## Appendix: Mixing energy and composition strain of GeSn from coherent waves along 001 and 111

### Model and conventions

A model Ge$_{1-x}$Sn$_x$ alloy has the mixing free energy per atom

$$f(x)=w\,x(1-x)+kT\,[x\ln x+(1-x)\ln(1-x)] ,$$

where $w$ refers to uniform alloys that are each free of stress. The relaxed lattice parameter $a$ defines the composition strain $\eta=a^{-1}\,da/dx$. The quantities $w$, $\eta$, the volume per atom $V$ and the stiffnesses $C_{11}$, $C_{12}$, $C_{44}$ are independent of composition and temperature. Elasticity is linear, the lattice stays coherent, and its mean size is free to relax.

The unknowns are $w$ and $|\eta|$. The data are composition fluctuations along two crystal directions. They determine both unknowns because a coherent wave costs a different elastic energy along 001 than along 111.

### Elastic energy of a wave

Let the composition be $x+c(s)$, with $c$ of zero mean and $s$ the coordinate along the unit vector $\mathbf n$. Coherency forbids any varying strain in the planes normal to $\mathbf n$. For 001 and 111, the crystal and the stress-free strain $\eta c$ are unchanged by a fourfold or threefold rotation about $\mathbf n$. The minimum of a positive definite elastic energy is unique, so it shares this symmetry and the displacement is parallel to $\mathbf n$. The total strain is then $e\,\mathbf n\mathbf n$, and the elastic strain is $e\,\mathbf n\mathbf n-m\mathbf 1$ with $m=\eta c$.

**Along 001.** The elastic strains are $-m$, $-m$ and $z=e-m$. The energy density is

$$W=\tfrac12C_{11}(2m^2+z^2)+C_{12}(m^2-2mz).$$

It is smallest at $z=2C_{12}m/C_{11}$, where $W=Y_{001}m^2$ with

$$Y_{001}=\frac{(C_{11}-C_{12})(C_{11}+2C_{12})}{C_{11}} .$$

**Along 111.** Each diagonal strain is $e/3-m$ and each off-diagonal tensor strain is $e/3$. With $L=C_{11}+2C_{12}$,

$$W=\tfrac32L\left(\tfrac e3-m\right)^2+\tfrac23C_{44}e^2 .$$

The minimum lies at $e=3Lm/(L+4C_{44})$ and gives $W=Y_{111}m^2$ with

$$Y_{111}=\frac{6LC_{44}}{L+4C_{44}} .$$

### Coherent instability

To second order in $c$, the excess free energy per atom is $\tfrac12 g_n\langle c^2\rangle$, where

$$g_n=f''+2VY_n\eta^2=\frac{kT}{q}-2B_n,\qquad q=x(1-x),\qquad B_n=w-VY_n\eta^2 .$$

The gradient energy is proportional to the squared wave number and vanishes in the long-wave limit. A long wave along $\mathbf n$ grows when $g_n<0$, that is, when

$$kT<2x(1-x)\,(w-VY_n\eta^2).$$

The right-hand side is extremal at $x=1/2$. If $B_n>0$, the critical temperature for this direction is $B_n/(2k)$, which lies below the chemical value $w/(2k)$ by $VY_n\eta^2/(2k)$. If $B_n\le0$, no positive temperature satisfies the condition, and waves along $\mathbf n$ are stable at every composition.

### From fluctuations to $B_n$

For $N$ atoms, write the composition deviation at site $j$ as $\sum_{\mathbf k}a_{\mathbf k}e^{i\mathbf k\cdot\mathbf r_j}$ and define the structure factor $S_n=N\langle|a_{\mathbf k}|^2\rangle$ for $\mathbf k\parallel\mathbf n$, $k\to0$. The pair $\mathbf k,-\mathbf k$ contributes $Ng_n|a_{\mathbf k}|^2$ to the free energy. For $g_n>0$ and classical Gaussian fluctuations, the real and imaginary parts of $a_{\mathbf k}$ each have the mean square $kT/(2Ng_n)$. Hence $S_n=kT/g_n$, and the inverse structure factor $y_n=1/S_n$ is

$$y_n=\frac1q-2B_nu,\qquad u=\frac1{kT}.$$

The intercept is fixed by the composition, and the slope against $u$ gives $B_n$.

### Data

The values below are made for this exercise. They have the form that a Monte Carlo calculation with relaxed atomic positions would yield after extrapolation to zero wave number along each direction. The Sn fraction is $x=$ 0.1. Each entry is rounded to one decimal and has an independent standard error $\sigma_y=$ 0.1, rounding included.

| $T$ (K) | $y_{001}$ | $y_{111}$ |
|---|---|---|
| 400 | 18.1 | 23.9 |
| 500 | 16.6 | 21.5 |
| 600 | 15.8 | 19.8 |
| 700 | 15.0 | 18.4 |

The elastic input consists of assumed model parameters: $C_{11}=$ 120 GPa, $C_{12}=$ 45 GPa, $C_{44}=$ 60 GPa and $V=$ 0.023 nm³. They give $Y_{001}=$ 131 GPa and $Y_{111}=$ 168 GPa.

**Problem.** Infer $w$ and $|\eta|$ with their standard errors, and decide whether the model alloy has a coherent spinodal for waves along 001 or 111.

### Solution

**Step 1: one slope per direction.** Minimising $\sum_i(y_i-1/q+2Bu_i)^2$ with respect to $B$ gives

$$B_n=\frac{\sum_iu_i\,(1/q-y_{n,i})}{2\sum_iu_i^2} .$$

The estimate is linear in the data, with weights $-u_i/(2\sum_ju_j^2)$. Independent errors therefore add to

$$\sigma_B=\frac{\sigma_y}{2\sqrt{\sum_iu_i^2}} ,$$

which is the same for both directions because the temperatures are the same. The results are

- $B_{001}=$ -119.6 meV,
- $B_{111}=$ -222.0 meV,
- $\sigma_B=$ 1.1 meV.

The sum of squared residuals divided by $\sigma_y^2$ is 4.7. Its expected value is 6, for eight data and two fitted slopes.

**Step 2: separation of the unknowns.** The two equations $B_n=w-VY_n\eta^2$ are linear in $w$ and $\eta^2$. With $\Delta Y=Y_{111}-Y_{001}$, their solution is

$$\eta^2=\frac{B_{001}-B_{111}}{V\Delta Y},\qquad
w=\frac{Y_{111}B_{001}-Y_{001}B_{111}}{\Delta Y}.$$

**Step 3: random errors.** The errors of $B_{001}$ and $B_{111}$ are independent, so

$$\sigma_w=\sigma_B\frac{\sqrt{Y_{001}^2+Y_{111}^2}}{\Delta Y},\qquad
\sigma_{\eta^2}=\frac{\sqrt2\,\sigma_B}{V\Delta Y},\qquad
\mathrm{cov}(w,\eta^2)=\sigma_B^2\,\frac{Y_{001}+Y_{111}}{V\Delta Y^2}.$$

To first order, $\sigma_{|\eta|}=\sigma_{\eta^2}/(2|\eta|)$. The inferred parameters are

- $w=$ 246 ± 6 meV per atom,
- $|\eta|=$ 0.1393 ± 0.0011.

The sign of $\eta$ remains undetermined, since the data depend on its square.

The separation multiplies the error of a slope by $\sigma_w/\sigma_B=$ 5.8. This factor diverges as $\Delta Y\to0$. In particular, $2C_{44}=C_{11}-C_{12}$ makes $Y_{111}=Y_{001}$. The two directions then supply the same combination of unknowns, and no precision of the data separates them.

The correlation coefficient of $w$ and $\eta^2$,

$$\rho=\frac{Y_{001}+Y_{111}}{\sqrt{2\,(Y_{001}^2+Y_{111}^2)}} ,$$

equals 0.993. An overestimate of $w$ thus tends to accompany an overestimate of $\eta^2$, and the two errors largely cancel in $B_n$.

### Errors shared by the data

**Composition.** If the analysis uses a Sn fraction too large by $\delta x$, the intercept changes by $-(1-2x)\,\delta x/q^2$ to first order. Both slopes then shift by

$$\delta B=-\frac{(1-2x)\,\delta x}{2q^2}\,\frac{\sum_iu_i}{\sum_iu_i^2}.$$

The shift cancels in $B_{001}-B_{111}$, so $\eta^2$ is unaffected. In $w$ the coefficients of $B_{001}$ and $B_{111}$ add to one, so $\delta w=\delta B$. For $\delta x=$ 0.001, this is -2.1 meV.

**Elastic input.** With $r=Y_{111}/Y_{001}$, the mixing energy is $w=(rB_{001}-B_{111})/(r-1)$. A common factor in all stiffnesses, or an error in $V$, therefore leaves $w$ unchanged, while $|\eta|$ varies as the inverse square root of that factor or of $V$. An error in the ratio gives, to first order,

$$\delta w=-\frac{B_{001}-B_{111}}{(r-1)^2}\,\delta r .$$

If $r$ is too large by 1 percent, $w$ changes by -16.7 meV. This exceeds the random error $\sigma_w$ in magnitude, so at this level the elastic anisotropy limits the inferred mixing energy more than the scatter of the data does.

### Consequence for the spinodal

For constant coefficients, the fitted model gives the following temperatures at $x=1/2$. The errors are the random ones.

| Quantity | 001 (K) | 111 (K) |
|---|---|---|
| Chemical critical temperature $w/(2k)$ | 1429 ± 37 | the same |
| Elastic lowering $VY_n\eta^2/(2k)$ | 2123 ± 33 | 2717 ± 42 |
| Difference $B_n/(2k)$ | -694 ± 6 | -1288 ± 6 |

The error of the difference is smaller than that of either term because the difference is a fitted slope. Both differences are negative, so neither is a physical critical temperature. The elastic term removes the instability for waves along 001 and 111 at every positive temperature. Waves along 001 are the softer of the two, since $Y_{001}<Y_{111}$ for the assumed stiffnesses.

At the Sn fraction of the data, the chemical spinodal lies at $2qw/k=$ 514 ± 13 K. The lowest temperature in the data, 400 K, is below it. There the chemical curvature $f''$ is -110 ± 13 meV per atom, while the coherent curvature $g_{001}$ is 622 ± 2 meV per atom. The uniform model alloy is thus unstable to separation into stress-free regions, yet stable against small coherent waves along both directions.

Only the line without the elastic term falls through zero, at $u=$ 22.6 eV⁻¹, which is the chemical spinodal. The figure shows the inverse structure factor against $u=1/(kT)$ at the fixed Sn fraction $x=$ 0.1: the data, the fitted lines $1/q-2B_nu$ for 001 and 111, and the chemical line $1/q-2wu$. Both fitted lines start from the same intercept $1/q$ and rise on cooling, more steeply for 111.

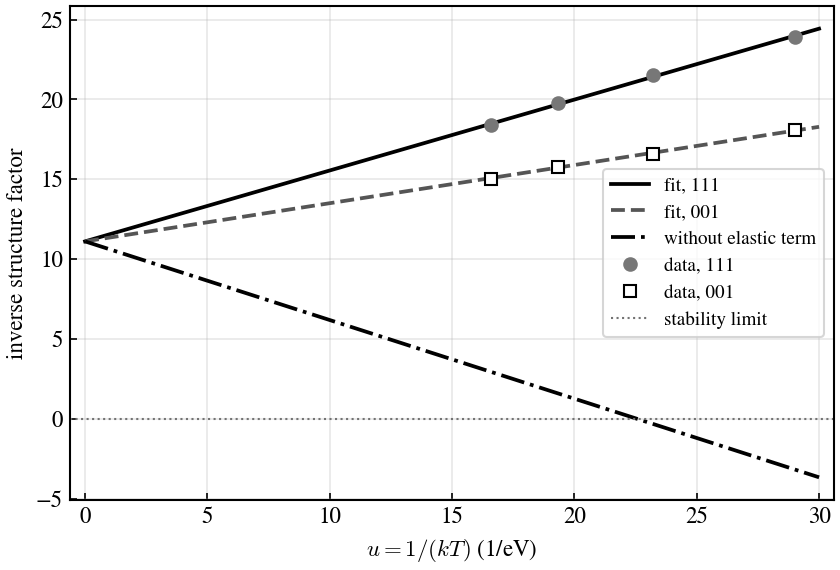

